# The 45° condition of the climbing image: limits and scaling

## 1. Model and conventions

- The potential is quadratic about a saddle at the origin: $V=V^\ddagger+\tfrac12(-ax^2+by^2)$ with $a,b>0$. The unstable mode is $x$. The Hessian is $H=\mathrm{diag}(-a,b)$ and the gradient is $\mathbf g=H\mathbf x$, with $\mathbf x=(x,y)$.
- The motion is overdamped, with a constant scalar mobility $\mu>0$. Lengths and angles are Euclidean in these coordinates.
- The unit tangent $\boldsymbol\tau=(\cos\theta,\sin\theta)$ is held fixed. The signs of $\boldsymbol\tau$ and $y$ are free, so take $0\le\theta\le\pi/2$. Angles in formulas are in radians.
- "Converges" means that the image tends to the saddle from every starting point.

The climbing image follows the force with its component along the tangent reversed:

$$\dot{\mathbf x}=-\mu R\,\mathbf g=-A\mathbf x,\qquad R=1-2\boldsymbol\tau\boldsymbol\tau^{T}.$$

The reflection $R$ is invertible, so the saddle is the fixed point at any $\theta$. Multiplying out,

$$A=\mu RH=\mu\begin{pmatrix}a\cos2\theta&-b\sin2\theta\\ a\sin2\theta&b\cos2\theta\end{pmatrix}.$$

## 2. The stability condition

Modes vary as $e^{-\lambda t}$, where $\lambda$ is an eigenvalue of $A$. The trace is $\mu(a+b)\cos2\theta$ and the determinant is $\mu^2ab$, so

$$\lambda^2-\mu(a+b)\cos2\theta\;\lambda+\mu^2ab=0.\tag{1}$$

The product of the roots is positive. They are therefore real with a common sign, or a conjugate pair, and their real parts have the sign of the trace. Hence

$$\boxed{\text{the image converges}\iff\cos2\theta>0\iff\theta<45^\circ}$$

for any ratio of the two curvatures.

A second proof gives more. Put $W=\tfrac12(ax^2+by^2)$. In $\dot W=ax\dot x+by\dot y$ the terms in $\sin2\theta$ cancel, leaving

$$\dot W=-\mu\cos2\theta\,|\mathbf g|^2.\tag{2}$$

Away from the saddle, $W$ falls for $\theta<45^\circ$, is conserved at $45^\circ$ and grows beyond it. Past $45^\circ$ every displaced start is repelled.

For an anharmonic, twice continuously differentiable potential with this Hessian, Lyapunov's linearisation theorem gives local convergence for $\theta<45^\circ$ and instability for $\theta>45^\circ$.

## 3. Dimensional analysis

The curvatures have dimension energy/length², and $\mu$ has dimension length²/(energy × time). Thus $\mu a$ and $\mu b$ are rates. The equation is linear, so the starting amplitude scales out, and $V^\ddagger$ does not enter. One rate and two pure numbers remain:

$$\omega_0=\mu\sqrt{ab},\qquad r=\frac ba,\qquad\theta.$$

In the spectrum the two numbers merge into one:

$$\zeta=\kappa\cos2\theta,\qquad\kappa=\frac{a+b}{2\sqrt{ab}}=\frac{1+r}{2\sqrt r}\ge1,$$

$$\lambda_\pm=\omega_0\left(\zeta\pm\sqrt{\zeta^2-1}\right).\tag{3}$$

By the Cayley–Hamilton theorem each coordinate obeys $\ddot x+2\zeta\omega_0\dot x+\omega_0^2x=0$, so $\zeta$ is a damping ratio. The curvature ratio scales $\zeta$ but cannot change its sign.

Equation (1) is symmetric under $a\leftrightarrow b$. **Take $r\ge1$ from here on**; the spectrum for $r<1$ follows by exchange.

Define the decay rate $\Gamma=\min\mathrm{Re}\,\lambda_\pm$. The roots merge at $\zeta=1$, where $\cos2\theta_c=2\sqrt r/(1+r)$, or

$$\theta_c=\arctan\sqrt r-\frac\pi4.\tag{4}$$

| Angle | Damping ratio | Motion | $\Gamma/\omega_0$ |
|---|---|---|---|
| $0\le\theta<\theta_c$ | $\zeta>1$ | stable node | $\zeta-\sqrt{\zeta^2-1}$ |
| $\theta_c<\theta<\pi/4$ | $0<\zeta<1$ | stable spiral | $\zeta$ |
| $\theta=\pi/4$ | $\zeta=0$ | closed ellipses | $0$ |
| $\pi/4<\theta<\pi/2-\theta_c$ | $-1<\zeta<0$ | unstable spiral | $\zeta$ |
| $\pi/2-\theta_c<\theta\le\pi/2$ | $\zeta<-1$ | unstable node | $\zeta-\sqrt{\zeta^2-1}$ |

The rate rises with $\zeta$ below $\zeta=1$ and falls above it. Its maximum is $\Gamma=\omega_0$ at $\theta_c$, which is $\sqrt r$ times the rate $\mu a$ of the aligned tangent.

## 4. Limits in the angle

**Small tilt.** At $\theta=0$ the roots are $\mu a$ and $\mu b$. A tilt changes $\cos2\theta$ by $-2\theta^2$ to leading order. Linearising (1) about a root gives

$$[2\lambda-\mu(a+b)]\,\Delta\lambda=-2\theta^2\mu(a+b)\lambda.$$

For $r>1$,

$$\lambda_-=\mu a\left[1+2\frac{r+1}{r-1}\theta^2+O(\theta^4)\right],\qquad\lambda_+=\mu b\left[1-2\frac{r+1}{r-1}\theta^2+O(\theta^4)\right].\tag{5}$$

A small tilt speeds up the slow mode. Since $\zeta^2-1=\kappa^2(\sin^22\theta_c-\sin^22\theta)$, the roots have a branch point at $\theta_c$, and (5) requires $\theta\ll\theta_c$.

**Near the threshold.** Put $\theta=\pi/4-\delta$, so that $\zeta=\kappa\sin2\delta$. The spiral regime begins at $\delta_c=\pi/4-\theta_c=\arctan r^{-1/2}$. For $|\delta|\ll\delta_c$ the roots are $\Gamma\pm i\Omega$, with

$$\Gamma=\mu(a+b)\,\delta\left[1-\tfrac23\delta^2+O(\delta^4)\right],\qquad\Omega=\omega_0\left[1-2\kappa^2\delta^2+O(\delta^4)\right].\tag{6}$$

The relaxation time diverges as $1/\delta$ while the period stays finite.

**At the threshold.** Here $\dot x=\mu by$ and $\dot y=-\mu ax$. From the start $(0,y_0)$,

$$x=\sqrt r\,y_0\sin\omega_0t,\qquad y=y_0\cos\omega_0t,\qquad V-V^\ddagger=\tfrac12by_0^2\cos2\omega_0t.\tag{7}$$

The energy oscillates about the saddle value without decay.

For any $\theta\le\pi/4$, equation (2) and the bounds $\tfrac12a|\mathbf x|^2\le W\le\tfrac12b|\mathbf x|^2$ give $|\mathbf x(t)|\le\sqrt r\,|\mathbf x(0)|$. The orbit (7) attains this bound.

**Large tilt.** The map $\theta\to\pi/2-\theta$ reverses the signs of $\zeta$ and of both roots. By (5), the fastest growth rate near $\pi/2$ is

$$-\Gamma\simeq\mu b\left[1-2\frac{r+1}{r-1}\left(\frac\pi2-\theta\right)^2\right].$$

## 5. Limits in the curvature ratio

**Nearly equal curvatures.** Put $\ell=\ln r$. Then $\kappa=\cosh(\ell/2)$, and (4) gives

$$\theta_c=\frac\ell4-\frac{\ell^3}{96}+O(\ell^5).$$

The node regime shrinks to nothing as $r\to1$. In the spiral regime $\Gamma=\omega_0\cos2\theta\,[1+\ell^2/8+O(\ell^4)]$.

At $r=1$ the roots are $\mu a\,e^{\pm2i\theta}$ and $\Gamma\simeq\mu a(1-2\theta^2)$. A tilt now slows convergence. This does not conflict with (5), whose range $\theta\ll\theta_c$ has closed.

**Stiff stable mode.** Let $r\to\infty$ at fixed $\theta<\pi/4$. Then $\zeta\gg1$, and (3) gives

$$\frac{\lambda_-}{\omega_0}=\frac1{2\zeta}+\frac1{8\zeta^3}+O(\zeta^{-5}).$$

Insert $\zeta$, expand in $1/r$, and use $\lambda_+\lambda_-=\omega_0^2$ for the other root:

$$\lambda_-=\frac{\mu a}{\cos2\theta}\left[1+\frac{\tan^22\theta}{r}+O(r^{-2})\right],\qquad\lambda_+=\mu b\cos2\theta\left[1-\frac{\tan^22\theta}{r}+O(r^{-2})\right].\tag{8}$$

The softer curvature sets the decay rate. By exchange, a soft stable mode ($b\ll a$) gives $\Gamma\simeq(\mu b/\cos2\theta)\,[1+(b/a)\tan^22\theta]$.

**Joint limit.** The rate in (8) grows as $\theta\to\pi/4$, whereas the rate in (6) vanishes: the two limits do not commute. Hold $u=\delta\sqrt r$ fixed as $r\to\infty$. Then

$$\zeta=u\left[1+\frac{1-\tfrac23u^2}{r}+O(r^{-2})\right].$$

Equation (8) is the side $u\gg1$ and equation (6) is the side $|u|\ll1$. The rate drops from its maximum to zero across a window of width

$$\delta_c=r^{-1/2}-\tfrac13r^{-3/2}+O(r^{-5/2}).$$

A large ratio sharpens the threshold without moving it.

Equation (4) joins the two limits in the curvature ratio, and the figure shows the boundaries $\theta_c$ and $\pi/2-\theta_c$ against $r$, in degrees. The motion is a stable node below the lower curve, an unstable node above the upper one, and a spiral between them, stable below the horizontal line at $\theta=\pi/4$ and unstable above it. The spirals fill the whole range of tilts at $r=1$; as $r$ grows, both curves close in on the fixed threshold, each at a distance $\delta_c$ from it.

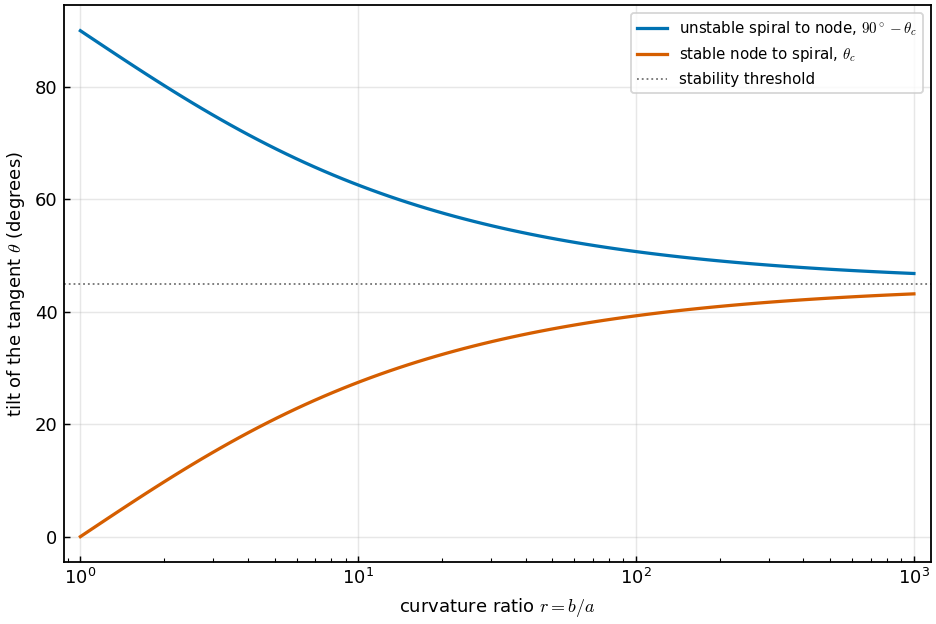

## 6. Finite step

Replace the flow by explicit Euler steps of duration $\Delta t$:

$$\mathbf x_{n+1}=G\mathbf x_n,\qquad G=1-\Delta t\,A.$$

With $\eta=\mu\Delta t$, a third pure number appears: $s=\omega_0\Delta t=\eta\sqrt{ab}$. Then

$$\mathrm{tr}\,G=2-2\zeta s,\qquad\det G=1-2\zeta s+s^2.$$

By the Schur–Cohn criterion, both eigenvalues of the real matrix $G$ lie inside the unit circle if and only if $\det G<1$ and $1\pm\mathrm{tr}\,G+\det G>0$. The lower sign gives $s^2>0$. The other two conditions give

$$\frac s2<\zeta<\frac1s+\frac s4.\tag{9}$$

The upper bound is most restrictive at $\theta=0$, where it reads $(2-\eta a)(2-\eta b)>0$. Take $\eta b<2$, so that it holds at every angle. The iteration then converges for $\theta<\theta_{\max}$, where

$$\theta_{\max}=\frac12\arccos\frac{s}{2\kappa}=\frac\pi4-\frac{s}{4\kappa}-\frac{s^3}{96\kappa^3}+O(s^5).\tag{10}$$

Since $s/2\kappa=\eta ab/(a+b)$, a finite step narrows the cone by an amount that depends on the curvatures.

**Small step.** Let $\rho$ be the spectral radius of $G$, the larger of $|1-\lambda_\pm\Delta t|$. For $|\zeta|<1$ the eigenvalues are conjugate, so $\rho^2=\det G$ and

$$-\ln\rho=\zeta s-\tfrac12(1-2\zeta^2)s^2+O(s^3).$$

The first term is $\Gamma\Delta t$. Near the threshold, the continuous rate is recovered for $s\ll2\zeta$.

**Best step.** For $0<\zeta<1$, minimising $\det G$ gives $s=\zeta$ and $\rho^2=1-\zeta^2$. For $\zeta>1$, the best step makes the two real eigenvalues of $G$ equal and opposite, giving $s=1/\zeta$ and $\rho^2=1-\zeta^{-2}$.

Define the asymptotic step count $N=\ln(1/\varepsilon)/(-\ln\rho)$, at which $\rho^N$ equals a tolerance $\varepsilon$. At the best step,

$$N\simeq\ln\frac1\varepsilon\times\begin{cases}2\zeta^{-2}-1,&\zeta\ll1,\\ 2\zeta^2-1,&\zeta\gg1.\end{cases}\tag{11}$$

- Near the threshold, $N\simeq\ln(1/\varepsilon)/(2\kappa^2\delta^2)$. One power of $1/\delta$ comes from the slow decay and one from the shrinking step.
- For large $r$ at fixed angle, $N\simeq\tfrac12r\cos^22\theta\,\ln(1/\varepsilon)$.
- At the crossover $\zeta=1$, $s=1$, the trace and determinant of $G$ vanish. Then $G^2=0$, and two steps reach the saddle.

## 7. More than one stable mode

Let $H$ have one negative eigenvalue $-a$, with unit eigenvector $\mathbf e$, and any number of positive eigenvalues. Let $\theta$ be the angle between $\boldsymbol\tau$ and $\mathbf e$.

**Sufficiency survives.** With $S=1-2\mathbf e\mathbf e^T$, the form $W=\tfrac12\mathbf x^TSH\mathbf x$ is positive definite, and $\dot W=-\mu\,\mathbf g^TSR\,\mathbf g$. The product $SR$ of two reflections is a rotation by $2\theta$ in the plane of $\mathbf e$ and $\boldsymbol\tau$, and the identity on its orthogonal complement. Therefore

$$\dot W\le-\mu\cos2\theta\,|\mathbf g|^2,$$

and $\theta<45^\circ$ ensures convergence of the flow in any dimension.

**Necessity does not.** Take

$$H=a\,\mathrm{diag}(-1,\,1/q,\,q),\qquad\boldsymbol\tau=\left(\cos\theta,\frac{\sin\theta}{\sqrt2},\frac{\sin\theta}{\sqrt2}\right),\qquad q\ge1,$$

and put $K=\tfrac12(q+1/q)$. The matrix $A/\mu a$ has determinant 1. It and its inverse both have trace $\cos2\theta+(q+1/q)\cos^2\theta$. With $\Lambda=\lambda/\mu a$, the characteristic equation factorises:

$$(\Lambda-1)(\Lambda^2-2\zeta_3\Lambda+1)=0,\qquad\zeta_3=K\cos^2\theta-\sin^2\theta.$$

The flow converges for $\zeta_3>0$, that is, for

$$\theta<\theta_*=\arctan\sqrt K.\tag{12}$$

For $q\to1$, $\theta_*\simeq\pi/4+(\ln q)^2/8$. For $q\to\infty$, $\theta_*\simeq\pi/2-\sqrt{2/q}$. Sharing the tilt between unequal stable modes widens the cone in this example. The case $q=1$ shows that $45^\circ$ is the largest angle that serves for all curvatures.

## 8. Numbers: a model of N₂ dissociation at a Ru step

Consider N₂ process gas dissociating at a step on a Ru wiring surface. Model the transition state by two modes: $x$ is the N–N stretch and $y$ is a displacement of the molecule against the step.

The assumed parameters are $a$ = 4 eV/Å², $b$ = 16 eV/Å² and $\eta$ = 0.05 Å²/eV. The tolerance is $\varepsilon$ = 0.001. All results below belong to this model.

The pure numbers are $r$ = 4, $\kappa$ = 1.25 and $s$ = 0.400, and $\eta b$ = 0.800 meets the premise of (10). The node turns into a spiral at $\theta_c$ = 18.4°. The iteration loses stability at $\theta_{\max}$ = 40.40°; the term linear in $s$ in (10) gives 40.42°.

| $\theta$ (degrees) | $\zeta$ | $\Gamma/\mu a$ | $\rho$ | $N$ |
|---|---|---|---|---|
| 0 | 1.25 | 1 | 0.800 | 31 |
| 10 | 1.17 | 1.12 | 0.777 | 27 |
| 18.4 | 1 | 2 | 0.600 | 14 |
| 30 | 0.625 | 1.25 | 0.812 | 33 |
| 40 | 0.217 | 0.434 | 0.993 | 1000 |
| 43 | 0.0872 | 0.174 | 1.044 | diverges |
| 50 | −0.217 | −0.434 | 1.155 | diverges |

**The expansions.** At 10°, equation (5) gives $\Gamma/\mu a$ = 1.102, against 1.117 from (3). At 43°, the leading term of (6) gives 0.1745, against 0.1744.

**Two kinds of divergence.** At 43° the flow converges but the step is too long. By (9), convergence returns for $\eta$ below 0.0218 Å²/eV. The best step is half of this and gives $N$ = 1810; the $\delta^{-2}$ law gives 1810. At 50°, $\zeta$ is negative and no positive step satisfies (9).

**The marginal orbit.** At $45^\circ$, start the flow at $y_0$ = 0.05 Å. By (7) the image swings by ±0.100 Å along the N–N stretch. Its energy oscillates by ±20 meV about the saddle value.

**A third mode.** Add a soft mode along the step edge, with an assumed curvature $a/q$ = 1 eV/Å², where $q=r$. Share the tilt equally between the two stable modes. Equation (12) gives $\theta_*$ = 55.6°. A tilt of 50°, which repels the image in the two-mode model, now gives a convergent flow with $\Gamma/\mu a=\zeta_3$ = 0.291.